# When unequal devices still follow a Weibull lifetime

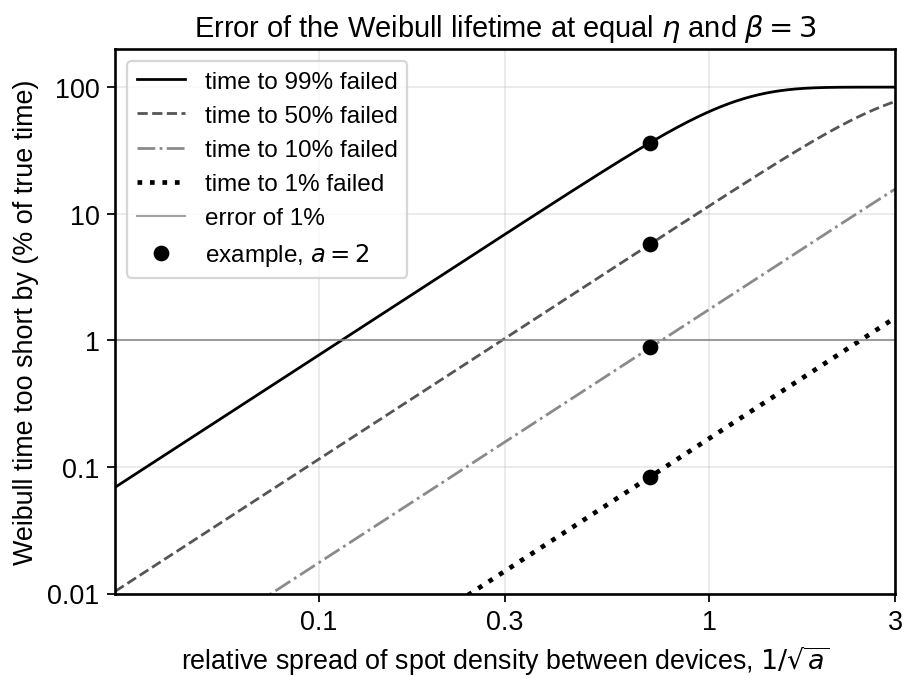

**1. One device.** In this model of dielectric breakdown, a device dies when its first weak spot breaks. By time $t$, a device of average spot density has on average $m=(t/\eta)^\beta$ broken spots, where $\eta$ sets the time scale and $\beta=3$ the steepness of wear-out. If its density is $\Lambda$ times the average, it survives with probability $e^{-\Lambda m}$. When every device has $\Lambda=1$, this is the Weibull law.

**2. A mixed population.** Let $\Lambda$ vary between devices with mean 1 and standard deviation $s=1/\sqrt a$, the horizontal axis. Assuming a gamma distribution for $\Lambda$, the average of $e^{-\Lambda m}$ is

$$S=(1+s^2m)^{-1/s^2}.$$

Devices with few spots live long and hold up the average, so $S$ exceeds $e^{-m}$. The Weibull law with the same $\eta$ and $\beta$ therefore reaches any given failed fraction too early.

**3. From survival to time.** For a failed fraction $F$, define $L=-\ln(1-F)$. The Weibull law reaches $F$ at $m=L$, the mixed population at $m=(e^{s^2L}-1)/s^2$. Time goes as $m^{1/3}$, so the relative error of the Weibull time is

$$\varepsilon=1-\left(\frac{z}{e^z-1}\right)^{1/3},\qquad z=s^2L.$$

Spread and failed fraction enter only through the product $z$. The four curves are thus one curve, shifted sideways on the logarithmic axis. From solid to dashed the shift is a factor $\sqrt{4.605/0.693}\approx2.6$. You can test this at the right edge: the height of the dashed curve at $s=3$ returns on the solid curve near $s=3/2.6\approx1.2$.

**4. The straight parts.** For small $z$, expansion gives

$$\varepsilon\approx\frac z6=\frac{s^2L}{6}.$$

The square of $s$ makes the lines climb two decades in error for each decade in spread. The factor $L$ sets their order: early failures have a small $L$ and hardly notice the spread.

The lines stay straight for surprisingly long, and this is special to $\beta=3$. For general $\beta$ the next term in $\varepsilon$ is

$$\frac{z^2}{24\beta}-\frac{z^2}{8\beta^2},$$

which vanishes at $\beta=3$. The first correction is then of order $z^3$. Take the top dot, where $z=4.605/2\approx2.30$: the simple formula gives an error of 38.4%, the full one 36.5%. An expansion for small $z$ is still good to about 5% of its value at $z=2.3$.

**5. The ceiling.** At large $z$ the true time grows without limit compared with the Weibull time, and a time can't be too short by more than 100%. Hence the solid curve flattens. This plateau assumes that the growth of $m$ as $t^3$ continues indefinitely. With a finite number of spots per device, some devices have none and never fail, and the time to 99% failed may not exist.

**6. Where the Weibull law is good enough.** Allow an error of 1%, the thin horizontal line. Setting $s^2L/6\le0.01$ gives

$$s\le\sqrt{\frac{0.06}{L}}.$$

For the time to 99% failed, the spread must stay below about 0.11. For the time to 1% failed, it may reach about 2.4, more than twice the mean density itself. The limit for the median is where the dashed curve meets the thin line.

The dots show the same test at a fixed spread, $a=2$. Find the highest dot that still lies below the thin line: its curve names the latest of the four failure times for which the Weibull law passes. It passes narrowly, so a slightly larger spread would rule that time out too.

These ranges hold when $\eta$ and $\beta$ are the true ones. A straight line fitted to a Weibull plot of the mixed population changes both. For $a=2$ and $\eta=1000$ h, a line through the 10% and 90% points predicts one failure in a million at 4.7 h, while the model gives 10.0 h. The early failures are where the Weibull law works best, provided that its slope hasn't been taken from the late ones.